# Negative $C_Z$: a wrong prediction of thermal runaway

**The circuit.** An inductor $L$ is closed through a resistor $R$ in parallel with a capacitor $C$. The charge $q$ passed through $L$, taken as continuous and unbounded, is a free particle of mass $L$ with Laplace-transformed damping kernel

$$g(z)=\frac{\gamma\omega_D}{z+\omega_D},\qquad \gamma=\frac RL,\qquad \omega_D=\frac1{RC}.$$

Thus $L\ll R^2C$ means $\omega_D\ll\gamma$. Assume $R$ = 100 Ω, $C$ = 1 pF and $L$ = 0.1 nH, so that $\gamma/\omega_D$ = 100. The temperature is 20 mK.

**The two routes.** With $\beta=1/kT$ and $\nu_n=2\pi n/\hbar\beta$, the Gaussian path integral gives

$$E=\frac L2\langle\dot q^2\rangle=\frac1{2\beta}\Big[1+2\sum_{n\ge1}\frac{g(\nu_n)}{\nu_n+g(\nu_n)}\Big],\qquad Z\propto\beta^{-1/2}\prod_{n\ge1}\frac{\nu_n}{\nu_n+g(\nu_n)}.$$

Factor $z^2+\omega_Dz+\gamma\omega_D=(z+\lambda_1)(z+\lambda_2)$, with $\lambda_1\ne\lambda_2$, and put $x_i=\lambda_i/\nu_1$, $x_D=\omega_D/\nu_1=x_1+x_2$. The sum is $x_1x_2[\psi(1+x_1)-\psi(1+x_2)]/(x_1-x_2)$, with $\psi$ the digamma function. The product is $\Gamma(1+x_1)\Gamma(1+x_2)/\Gamma(1+x_D)$. Then $C_E=dE/dT$ and $C_Z=k\beta^2\partial_\beta^2\ln Z$ are

$$\frac{C_E}k=\frac{x_1f_2-x_2f_1}{x_1-x_2},\qquad \frac{C_Z}k=f_1+f_2-f_D,$$

where $f_j=f(x_j)$ and $f(x)=x^2\psi'(1+x)-x+\tfrac12$.

Since $f(0)=1/2$, both tend to $k/2$ at high temperature. At low temperature $f\simeq1/(6x)$ gives

$$\frac{C_E}k\simeq\frac{\pi kT}{3\hbar\gamma},\qquad \frac{C_Z}k\simeq\frac{\pi kT}{3\hbar\gamma}\Big(1-\frac\gamma{\omega_D}\Big).$$

For our circuit the full formulas give $C_E/k$ = 0.00277 and $C_Z/k$ = −0.205.

**The wrong attempt.** Link the circuit to a thermostat through an assumed thermal conductance $G$ = 10⁻¹⁶ W/K, and let it remain in internal equilibrium at $T+\delta T$. Write

$$C_Z\,\frac{d\,\delta T}{dt}=-G\,\delta T.\qquad\text{(wrong)}$$

Because $C_Z<0$, a disturbance would grow with an e-folding time of 28.2 ns: the circuit would be unstable.

**The symptom.** A canonical heat capacity equals $\mathrm{Var}(H)/kT^2$. Our supposed body would have the energy variance −0.205 $(kT)^2$, and a variance cannot be negative.

**The faulty line.** The heat balance marked wrong treats $Z$ as the partition function of a body. But the influence functional is normalised by the partition function of the bath alone, here $R$ and $C$ with the inductor disconnected:

$$Z=\frac{Z_{\rm tot}}{Z_B},\qquad C_Z=C_{\rm tot}-C_B.$$

Each term is a variance divided by $kT^2$. Their difference can have either sign.

**The mended derivation.** Model the resistor as a lossless line of impedance $R$, shorted at its far end, with an assumed one-way delay $\tau$ = 0.5 ns. Modes occur where the total admittance vanishes:

$$\omega\tau+\arctan\Big(\frac\omega{\omega_D}-\frac\gamma\omega\Big)=\Big(n+\frac12\Big)\pi,\qquad n=0,1,\dots$$

For the bath alone, drop $\gamma/\omega$. Differentiation gives two positive mode densities $dn/d\omega$:

$$\pi\rho_{\rm tot}=\tau+\sum_{i=1}^2\frac{\lambda_i}{\omega^2+\lambda_i^2},\qquad \pi\rho_B=\tau+\frac{\omega_D}{\omega^2+\omega_D^2}.$$

Each mode contributes $k(y/2)^2/\sinh^2(y/2)$, with $y=\beta\hbar\omega$. For $\nu_1\tau\gg1$ (here 8.2) the sums become integrals, the free motion of $q$ supplying the end-point term $k/2$ of the coupled system. Each Lorentzian integrates to an $f$:

$$\frac{C_{\rm tot}}k=\frac{\pi kT\tau}{3\hbar}+f_1+f_2,\qquad \frac{C_B}k=\frac{\pi kT\tau}{3\hbar}+f_D.$$

Their difference reproduces $C_Z$. Connecting the inductor lowers $\pi\rho(0)$ from $\tau+RC$ to $\tau+L/R$: negative $C_Z$ records a loss of low-frequency modes. Heat enters the whole circuit, so

$$C_{\rm tot}\,\frac{d\,\delta T}{dt}=-G\,\delta T.$$

**The size of the error.** In this model $C_{\rm tot}/k$ = 1.37 and $C_B/k$ = 1.58. The disturbance decays with time constant 190 ns. By omitting $C_B$, the wrong attempt reversed the sign of the rate and overstated its magnitude by a factor of 6.7.

The heat capacity of the whole circuit, $C_{\rm tot}$, is compared with that of the bath alone, $C_B$, as the temperature varies at fixed $R$ = 100 Ω, $C$ = 1 pF, $L$ = 0.1 nH and $\tau$ = 0.5 ns. Both are positive and rise with $T$, but $C_B$ stays above $C_{\rm tot}$ throughout the range shown. The negative curve $C_Z$ is only their difference and signals no instability.

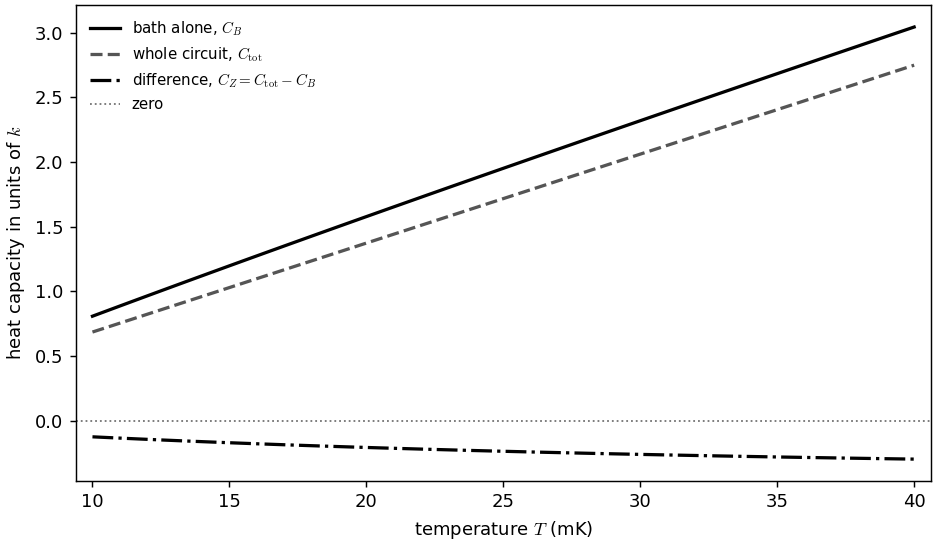

